Optimum voltage ratio of an oscillator transistor: limits and scaling

1. Premises and the optimum

I treat the transistor as a linear two-port in sinusoidal steady state at ω = 2πf. Voltages and currents are peak phasors with time factor exp(jωt), currents flow into the ports, and * marks the complex conjugate:

I₁ = y₁₁V₁ + y₁₂V₂,  I₂ = y₂₁V₁ + y₂₂V₂.

I write g₁₁ = Re y₁₁, g₂₂ = Re y₂₂, A = V₂/V₁ and w = y₂₁ + y₁₂*, and I require g₂₂ > 0. The net power leaving the two ports is

P = −½ Re(I₁V₁* + I₂V₂*) = −½|V₁|²[g₁₁ + g₂₂|A|² + Re(wA*)].  (1)

In an oscillator the passive embedding network, load included, absorbs this power, so steady oscillation needs P ≥ 0. Completing the square gives

P = ½|V₁|²[|w|²/(4g₂₂) − g₁₁ − g₂₂|A + w/(2g₂₂)|²].  (2)

At fixed |V₁| the power is greatest when the last term vanishes:

Aopt = −(y₂₁ + y₁₂*)/(2g₂₂),
Popt = ½|V₁|²[|y₂₁ + y₁₂*|²/(4g₂₂) − g₁₁].  (3)

A lossless network connected in parallel has an anti-Hermitian admittance matrix. It adds nothing to g₁₁, g₂₂ or w and leaves (3) unchanged.

2. Dimensional analysis

From here on I take g₁₁ > 0 and w ≠ 0. The ratio Popt/|V₁|² is a conductance built from g₁₁, g₂₂ and |w|. These three conductances form two independent ratios, for which I choose

|Aopt| = |w|/(2g₂₂),  u = 2√(g₁₁g₂₂)/|w|.

Then Popt = ½g₂₂|Aopt|²|V₁|²(1 − u²), and the device can generate power when u < 1. Connecting N identical devices in parallel multiplies Popt by N and leaves both ratios unchanged.

3. A model transistor

For a 65 nm CMOS fundamental oscillator at f = 200 GHz with |V₁| = 0.3 V, I take a common-source model with the gate as port 1 and the drain as port 2. A resistance R in series with a capacitance C joins gate to source. The voltage across C drives a drain-to-source current through a transconductance gm. A conductance g joins drain to source, and a capacitance Cgd joins gate to drain.

I assume gm = 10 mS, g = 2 mS, R = 25 Ω, C = 10 fF and Cgd = 4 fF, independent of frequency and amplitude. All numbers below belong to this model. With x = ωRC,

y₁₁ = jωC/(1 + jx) + jωCgd,  y₁₂ = −jωCgd,
y₂₁ = gm/(1 + jx) − jωCgd,  y₂₂ = g + jωCgd.

The lossless Cgd cancels in w, leaving

w = gm/(1 + jx),  g₁₁ = ω²C²R/(1 + x²),  g₂₂ = g.

Hence |Aopt| = gm/[2g√(1 + x²)], its phase is π − arctan x, and

u = f/fmax,  fmax = gm/[4πC√(Rg)].

With P₀ = gm²|V₁|²/(8g) and b = gm²R/(4g), I have x² = bu², and (3) reduces to a function of two pure numbers:

p = Popt/P₀ = (1 − u²)/(1 + bu²).  (4)

The setting gives:

g₁₁ = 3.59 mS, |w| = 9.54 mS
x = 0.314, b = 0.312, u = 0.562
fmax = 356 GHz
|Aopt| = 2.39, at a phase of 162.6°
|V₂| = 0.716 V
P₀ = 0.562 mW, Popt = 0.350 mW

4. Frequency and gate capacitance

Frequency and C enter (4) through the product ωC, so they share their limits. Expanding (4) gives three regimes.

For u² ≪ 1 and bu² ≪ 1:
p = 1 − (1 + b)u² + b(1 + b)u⁴ + O(u⁶).

Near fmax, with δ = 1 − u:
p = 2δ/(1 + b) + (3b − 1)δ²/(1 + b)² + O(δ³).

For u² ≫ 1 and bu² ≫ 1:
p = −1/b + (1 + b)/(b²u²) + O(u⁻⁴).

The power thus leaves its plateau quadratically and crosses zero linearly at fmax. It ends at −P₀/b = −|V₁|²/(2R), the loss in R when C is a short circuit. At the operating point the three low-frequency terms give p = 0.626, against 0.623 from (4).

As the crossover I take p = ½, reached at u = 1/√(2 + b). For small b this is (1 − b/4 + …)/√2, so fmax sets the roll-off. For large b it is (1 − 1/b + …)/√b, so the gate pole 1/(2πRC) = fmax/√b sets it. The two leading terms cross at b = 2. My model lies on the small-b side, with half power at 234 GHz, above the operating frequency.

Compared with the full result (4), the three-term low-frequency series holds up to about the operating frequency of 200 GHz and then lies too high, while the two-term series in δ overshoots the plateau but follows the zero crossing at fmax = 356 GHz. The plot shows all three against f with gm, g, R and C held at their assumed values, so that b = 0.312 throughout.

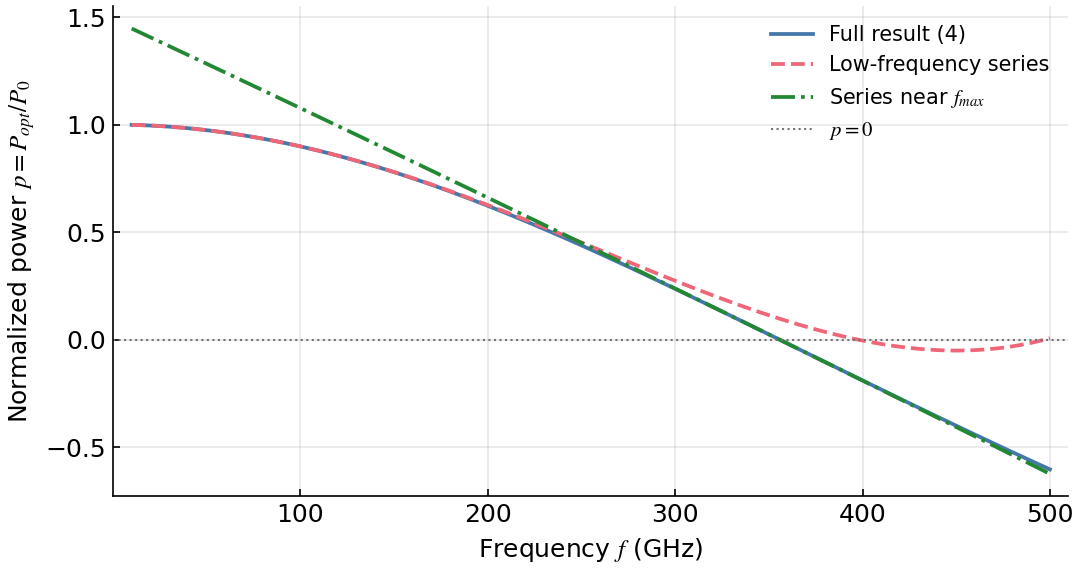

5. Gate resistance and transconductance

Varying R with everything else fixed, I define R₀ = gm²/(4gω²C²) and obtain p = (1 − R/R₀)/(1 + x²). The limits are

small R:  Popt = P₀[1 − R/R₀ − x² + O(R³)],
large R:  Popt = −[|V₁|²/(2R)][1 − R₀/R + O(R⁻²)].

Generation stops at R₀ = 79.2 Ω. The optimum phase passes from π − x + O(x³) to π/2 + 1/x + O(x⁻³), with its crossover at x = 1, that is R = 79.6 Ω.

Varying gm instead, I find Popt = ½g₁₁|V₁|²(gm²/gt² − 1), with threshold gt = 2ωC√(Rg) = 5.62 mS. Well below it the gate loss dominates, with relative correction −gm²/gt². Well above it the power grows as gm², with relative correction −gt²/gm².

6. Output conductance and amplitude

At fixed w and g₁₁, both Popt and |Aopt| diverge as g₂₂ → 0. I therefore add an assumed swing limit |V₂| ≤ VL = 1.0 V, which confines A to the disc |A| ≤ M = VL/|V₁|. By (2), the best allowed ratio is the point of this disc nearest to Aopt.

For g₂₂ < gc = |w|/(2M), that point has modulus M and the phase of Aopt, and

P = ½|V₁|²(|w|M − g₁₁ − g₂₂M²).  (5)

This joins (3) at gc with equal value and slope. As g₂₂ → 0 it tends to 1.27 mW, and its last term is the linear correction. Above gc, equation (3) applies in the form

Popt = ½g₁₁|V₁|²(g₀/g₂₂ − 1),  g₀ = |w|²/(4g₁₁).

For gc < g₂₂ ≪ g₀ the power falls as 1/g₂₂, with relative correction −g₂₂/g₀. For g₂₂ ≫ g₀ it tends to −½g₁₁|V₁|², with relative correction −g₀/g₂₂. My model's g lies between gc = 1.43 mS and g₀ = 6.33 mS, so it generates power without reaching the swing limit.

Raising |V₁| at fixed admittances, I gain power as |V₁|² up to Vc = 2g₂₂VL/|w| = 0.419 V. Beyond Vc, equation (5) becomes

P = ½(|w||V₁|VL − g₁₁|V₁|² − g₂₂VL²).

For u < 1 this peaks at |V₁| = Vc/u² = 1.33 V, where P = ½VL²(g₀ − g₂₂) = 2.17 mW. At larger drive the gate loss grows faster than the generated term.

7. Missing the optimum ratio

I set A = ρAopt exp(jθ) with ρ ≥ 0. Equation (2) becomes

P = [|V₁|²|w|²/(8g₂₂)](2ρ cos θ − ρ² − u²).

For |θ| < π/2 the best magnitude is ρ = cos θ, which leaves cos²θ − u² in the last bracket. For u < 1, generation is therefore possible within |θ| < arccos u. This half-width is π/2 − u + O(u³) at small u and closes as √(2δ)(1 + δ/12 + …) near fmax. In the setting it is 55.8°.

A symmetric cross-coupled pair in differential oscillation imposes A = −1. By (1), each transistor then delivers ½|V₁|²(Re w − g₁₁ − g₂₂) = 0.158 mW, a fraction 0.45 of Popt. With μ = gm/g > 1, this power vanishes at

f = fmax √[4(μ − 1)/(μ²(1 + gR))] = 278 GHz.

That frequency lies below fmax for every μ > 1, because μ² − 4(μ − 1) = (μ − 2)² ≥ 0 and gR > 0.

8. Substrate loss

Finally I add a branch from drain to source, with an assumed junction capacitance Cd = 5 fF in series with an assumed substrate resistance Rs = 40 Ω. It leaves w and g₁₁ unchanged and raises g₂₂ by

gs = ωCd s/(1 + s²),  s = ωCdRs.

For small s this is ω²Cd²Rs(1 − s² + …), and for large s it is (1 − 1/s² + …)/Rs. As Rs is varied at fixed ωCd, gs vanishes at both extremes and peaks at ωCd/2 when s = 1, here at Rs = 159 Ω.

My assumed branch has s = 0.251 and gs = 1.49 mS. It lowers |Aopt| to 1.37 and Popt to 0.132 mW. The device generates power for every Rs if g + ωCd/2 < g₀, that is, if Cd < 2(g₀ − g)/ω = 6.90 fF. The assumed Cd meets this condition, and the least favourable Rs still leaves Popt = 0.0375 mW.